\paragraph{What the bound says.}
A metal boat occupies $-a\le x\le a$, has length $\ell=2a$ and cross-section $A(x)$, and is heated by a steady current $I$. Both clamps are at the temperature $T_c$. The thermal conductivity $\kappa$ and the resistivity $\rho$ are functions of temperature tied by the Wiedemann--Franz law with a constant Lorenz number,
\begin{equation}\label{eq:wf}
\kappa\rho=\mathrm{Lo}\,T .
\end{equation}
If the boat gains no heat through its sides, reaching a peak temperature $T_m>T_c$ requires a voltage $V$ between the clamp edges with
\begin{equation}\label{eq:bound}
V^2\ge V_0^2,\qquad V_0^2=4\,\mathrm{Lo}\,(T_m^2-T_c^2).
\end{equation}
Reading $V_0$ as the operating voltage adds an assumption: that no heat is lost through the sides either. This is the assumption dropped below. The other premises stay: temperature and potential are uniform over each cross-section, the whole current stays in the metal, the Thomson heat is zero, and $V$ excludes any drop across the contacts.

\paragraph{Where the side loss enters.}
Let $p(x)$ be the power leaving through the sides per unit length. With primes for derivatives in $x$, the heat balance of a slice is
\begin{equation}\label{eq:heat}
(\kappa A T')'+\frac{I^2\rho}{A}=p .
\end{equation}
Direct the current toward decreasing $x$, so that the potential obeys $\phi'=I\rho/A>0$, and choose its zero so that the clamps are at $\phi=\pm V/2$. Since $\phi$ is monotonic, it can replace $x$ as the coordinate. Define
\begin{equation}\label{eq:u}
u=\tfrac12\left(\mathrm{Lo}\,T^2+\phi^2\right).
\end{equation}
By \eqref{eq:wf}, $\mathrm{Lo}\,T\,dT/d\phi=\kappa AT'/I$. Differentiating $u$ once, and then again with the help of \eqref{eq:heat}, gives
\begin{equation}\label{eq:convex}
\frac{du}{d\phi}=\frac{\kappa AT'}{I}+\phi,
\qquad
\frac{d^2u}{d\phi^2}=\frac{pA}{I^2\rho}.
\end{equation}
The assumption enters here. In the second equation the cross-section, the current and the resistivity all stand in one term, and that term is proportional to $p$. Setting $p=0$ removes them together, which is why $V_0$ contains no dimension of the boat and no material property besides $\mathrm{Lo}$.

\paragraph{Why it is an inequality.}
For $p\ge0$, equation \eqref{eq:convex} makes $u$ a convex function of $\phi$. It has the same value at both clamps, $u_c=\mathrm{Lo}\,T_c^2/2+V^2/8$, so $u\le u_c$ between them. At the hottest section, whose potential is $\phi_m$, this reads
\begin{equation}\label{eq:proof}
V^2\ge 4\,\mathrm{Lo}\,(T_m^2-T_c^2)+4\phi_m^2 ,
\end{equation}
and \eqref{eq:bound} follows. No symmetry of $A(x)$ was used. Equality in \eqref{eq:bound} needs $u=u_c$ at an interior point. A convex function that reaches its common end value in the interior is constant, and then $p=0$ along the whole boat. Conversely, $p=0$ makes $u$ constant, puts the peak at $\phi=0$ and gives $V=V_0$.

The lossless solution, marked by the subscript $0$, is therefore
\begin{equation}\label{eq:lossless}
\mathrm{Lo}\,T_0^2+\phi_0^2=\mathrm{Lo}\,T_m^2,
\qquad
I_0\int_{-a}^{a}\frac{dx}{A}=\int_{-V_0/2}^{V_0/2}\frac{d\phi_0}{\rho(T_0)} .
\end{equation}
The second relation is $\phi'=I\rho/A$ with its variables separated. It shows that the geometry, absent from the voltage, sets the current.

\paragraph{What the inequality throws away.}
Now take a symmetric boat with a symmetric temperature profile that peaks at the centre. There $\phi=0$ and $T'=0$, so $du/d\phi=0$. One integration of \eqref{eq:convex} gives
\begin{equation}\label{eq:S}
\frac{du}{d\phi}=\frac{S(x)}{I},\qquad S(x)=\int_0^x p\,d\tilde x .
\end{equation}
A second integration, from the centre to the clamp, gives $u_c-u(0)=(V^2-V_0^2)/8$ on the left. Integrating by parts on the right,
\begin{equation}\label{eq:identity}
V^2=V_0^2+\frac{8}{I}\int_0^a p\left(\frac V2-\phi\right)dx .
\end{equation}
The same statement can be written
\begin{equation}\label{eq:eta}
V=\frac{V_0}{\sqrt{1-2\eta}},
\qquad
\eta=\frac{1}{IV}\int_{-a}^{a}p\left(1-\frac{2|\phi|}{V}\right)dx .
\end{equation}
Thus $\eta$ is the side loss divided by the electrical power, with a weight that falls linearly in potential from one at the centre to zero at the clamps. A watt lost at the peak counts in full, and a watt lost at a clamp edge does not count at all. If $f=2S(a)/(IV)$ is the unweighted fraction of the power lost through the sides, then $\eta\le f$. For $f<1/2$ the voltage is consequently enclosed from both sides:
\begin{equation}\label{eq:twosided}
V_0\le V\le\frac{V_0}{\sqrt{1-2f}} .
\end{equation}

\paragraph{The first correction.}
Multiply the loss by a small factor and expand in that factor at fixed $T_m$ and $T_c$. The lossless profile has a single maximum with nonzero curvature, so a small symmetric loss leaves the peak at the centre. The quantity $\eta$ is already of first order through $p$, and the changes in $I$, $V$, $\phi$ and $T$ alter it at second order. To first order, then, $V=V_0+\delta V$ with
\begin{equation}\label{eq:first}
\frac{\delta V}{V_0}=\frac{1}{I_0V_0}\int_{-a}^{a}p_0\left(1-\frac{2|\phi_0|}{V_0}\right)dx ,
\end{equation}
where $p_0$ is the loss evaluated on $T_0(x)$. The correction is found from the lossless solution, without solving for the disturbed temperature.

\paragraph{The correction for a radiating strip.}
To evaluate \eqref{eq:first}, take a uniform strip of width $w$ and thickness $d$, with $A=wd$ and perimeter $P=2(w+d)$. Let $\kappa$ be constant, so that $\rho=\mathrm{Lo}\,T/\kappa$. Let the strip be empty and in vacuum, with a grey surface of emissivity $\varepsilon$ facing black surroundings at $T_c$. The Stefan--Boltzmann law, with constant $\sigma$, gives
\begin{equation}\label{eq:rad}
p=\varepsilon\sigma P\,(T^4-T_c^4).
\end{equation}
With $y=T/T_m$, $t=T_c/T_m$ and $\xi=x/a$, the heat balance \eqref{eq:heat} becomes
\begin{equation}\label{eq:scaled}
\frac{d^2y}{d\xi^2}+j^2y=\beta\,(y^4-t^4),
\qquad
j=\frac{Ia\sqrt{\mathrm{Lo}}}{\kappa A},
\qquad
\beta=\frac{\varepsilon\sigma PT_m^3a^2}{\kappa A}.
\end{equation}
Here $j$ is the scaled current, and the assumption under examination is $\beta=0$. In that case $y=\cos j\xi$, and the clamp condition fixes $j=\theta_c=\arccos t$. Writing $\theta=\theta_c\xi$ and $s=\sin\theta_c=\sqrt{1-t^2}$,
\begin{equation}\label{eq:cos}
T_0=T_m\cos\theta,\qquad
\phi_0=\sqrt{\mathrm{Lo}}\,T_m\sin\theta,\qquad
I_0V_0=\frac{2\kappa AT_m}{a}\,\theta_c s .
\end{equation}
The weight in \eqref{eq:first} is $1-\sin\theta/s$ on the half $\theta\ge0$, and $dx=a\,d\theta/\theta_c$. Hence
\begin{equation}\label{eq:c}
\frac{\delta V}{V_0}=c\,\beta,\qquad
c=\frac{J}{\theta_c^2\,s},\qquad
J=\int_0^{\theta_c}(\cos^4\theta-t^4)\left(1-\frac{\sin\theta}{s}\right)d\theta .
\end{equation}
The integrals of $\cos^4\theta$ and $\cos^4\theta\sin\theta$ over this range are $3\theta_c/8+st(3+2t^2)/8$ and $(1-t^5)/5$. Adding the terms in $t^4$,
\begin{equation}\label{eq:J}
J=\left(\frac38-t^4\right)\theta_c+\frac{st\,(3+2t^2)}{8}-\frac{1-5t^4+4t^5}{5s}.
\end{equation}
The first two terms are the unweighted integral, and the last is the reduction due to the weight. For cold clamps, $t\to0$, the coefficient tends to $c=3/(4\pi)-4/(5\pi^2)$, which is 0.158.

The dimensions have now returned to the voltage. Since $\beta$ is proportional to $\ell^2$, the correction can be written
\begin{equation}\label{eq:lstar}
\frac{\delta V}{V_0}=\left(\frac{\ell}{\ell_*}\right)^2,
\qquad
\ell_*=2\sqrt{\frac{\kappa A}{c\,\varepsilon\sigma PT_m^3}} ,
\end{equation}
so the first correction is small when $\ell^2\ll\ell_*^2$.

\paragraph{Its size for a boat at 2000 K.}
Represent a tantalum boat with $T_m=$ 2000 K by a model strip with these assumed parameters: length 40 mm, width 10 mm, thickness 0.2 mm, $\kappa=$ 60 W/(m\,K), $\varepsilon=$ 0.2 and $T_c=$ 400 K. Assume also the Sommerfeld value $\mathrm{Lo}=(\pi^2/3)(k_B/e)^2$, with $k_B$ the Boltzmann constant and $e$ the elementary charge, so that $\sqrt{\mathrm{Lo}}=$ 0.156 mV/K. The figures that follow belong to this model and are not measured properties of tantalum.

Without side loss the strip needs $V_0=$ 0.613 V and $I_0=$ 52.6 A, a power of 32.2 W. On that temperature profile it would radiate 63.4 W, and the mean weight of this loss is 0.654. The scaled quantities are $t=$ 0.200, $c=$ 0.209 and $\beta=$ 6.17, so the first correction is
\begin{equation}\label{eq:size}
\frac{\delta V}{V_0}=c\,\beta= 1.29 .
\end{equation}
The correction is larger than the voltage it corrects: the strip is longer than $\ell_*=$ 35.2 mm. To hold the first correction to one tenth, it would have to be shortened to 11.1 mm.

\paragraph{What the first order leaves out.}
Since $c\beta$ exceeds one, the remainder has to be found, and \eqref{eq:scaled} supplies it by quadrature. Introduce the ratio of radiated to Joule heat at the peak,
\begin{equation}\label{eq:r}
r=\frac{\beta\,(1-t^4)}{j^2}.
\end{equation}
At a maximum $d^2y/d\xi^2\le0$, so $r\le1$. The value $r=1$ would give $y=1$ along the whole strip, contrary to the clamp condition, so $r<1$. Because $(y^4-t^4)/y$ increases with $y$, the curvature is then negative at every point. The profile thus has one maximum and stays above $t$, which confirms $p\ge0$. Equation \eqref{eq:scaled} is unchanged by reflection about that maximum, and the clamps are equally hot, so the maximum lies at the centre.

Multiply \eqref{eq:scaled} by $dy/d\xi$ and integrate from the peak. The result is $(dy/d\xi)^2=j^2g(y)$, with
\begin{equation}\label{eq:g}
g(y)=1-y^2-\frac{2r}{1-t^4}\left[\frac{1-y^5}{5}-t^4(1-y)\right].
\end{equation}
The half-length is one unit of $\xi$, and the voltage is $V=2\sqrt{\mathrm{Lo}}\,T_m\,j\int_0^1y\,d\xi$. Changing the variable from $\xi$ to $y$ in both statements gives
\begin{equation}\label{eq:full}
j=\int_t^1\frac{dy}{\sqrt{g}},\qquad
M=\int_t^1\frac{y\,dy}{\sqrt{g}},\qquad
\beta=\frac{r\,j^2}{1-t^4},\qquad
\frac{V}{V_0}=\frac{M}{s}.
\end{equation}
The bracket in \eqref{eq:g} is the integral of $\tilde y^4-t^4$ from $y$ to $1$ and is positive. Raising $r$ therefore lowers $g$ and raises $j$, $M$ and $\beta$. Each $\beta$ determines one $r$, and the voltage rises steadily with $\beta$. The two clamps together receive the conducted power $2\kappa AT_m\,j\sqrt{g(t)}/a$, while $IV=2\kappa AT_m\,jM/a$. The radiated fraction is the rest:
\begin{equation}\label{eq:f}
f=1-\frac{\sqrt{g(t)}}{M}.
\end{equation}

The table compares \eqref{eq:c} with \eqref{eq:full} for four assumed lengths, the other parameters being unchanged.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\ell$ (mm) & $\beta$ & $c\beta$ & $V/V_0-1$ & $V$ (V) & $f$\\
\hline
10 & 0.386 & 0.0806 & 0.0791 & 0.661 & 0.108\\
20 & 1.54 & 0.322 & 0.303 & 0.798 & 0.318\\
40 & 6.17 & 1.29 & 1.09 & 1.28 & 0.622\\
60 & 13.9 & 2.90 & 2.20 & 1.96 & 0.760\\
\hline
\end{tabular}
\end{center}

In each row the first order overestimates the excess $V-V_0$. It does so by 1.9\% for the shortest strip and by 18\% for the strip of length 40 mm.

\paragraph{Why the first order must overshoot for a long boat.}
At the peak, $dg/dy=-2(1-r)$. As $r\to1$ the zero of $g$ at $y=1$ becomes double, and $j$ and $\beta$ diverge. The difference $j-M=\int_t^1(1-y)\,dy/\sqrt g$ stays finite, because its numerator vanishes at the same point. Hence $M/(j\sqrt r)\to1$, which means $V/V_\infty\to1$ with
\begin{equation}\label{eq:long}
V_\infty=2\sqrt{\mathrm{Lo}}\,T_m\sqrt{\beta\,(1-t^4)}
=\ell\,\sqrt{\frac{\rho(T_m)\,p(T_m)}{A}} .
\end{equation}
This is the voltage of a strip at the uniform temperature $T_m$ that radiates its Joule heat where it is produced. It grows as $\ell$, whereas the correction \eqref{eq:lstar} grows as $\ell^2$ and must eventually exceed it.

The first-order voltage $V_0(1+c\beta)$ is compared in the figure with the full result \eqref{eq:full} as the length of the model strip is varied, at $T_m=$ 2000 K and $T_c=$ 400 K with the other parameters unchanged. The two rise together from the lossless value $V_0=$ 0.613 V, but have separated by $\ell_*=$ 35.2 mm, where the first order gives $2V_0$. For longer strips the first order keeps curving upward, while the full voltage runs below the line $V_\infty$ and becomes nearly parallel to it.

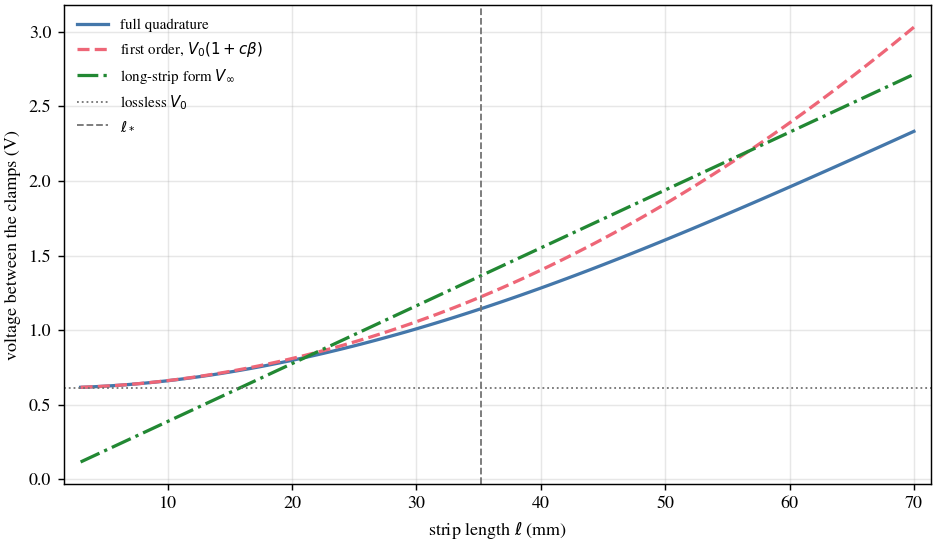

\paragraph{What the assumption costs in the setting.}
For the model strip of length 40 mm at 2000 K, the lossless formula gives 0.613 V, the first correction raises this to 1.40 V, and the quadrature gives 1.28 V at a current of 100 A. Radiation carries off 90\% of the Joule heat at the centre and 62\% of the total power of 129 W. The inequality \eqref{eq:bound} is satisfied, and the voltage needed is 2.09 times its lower limit.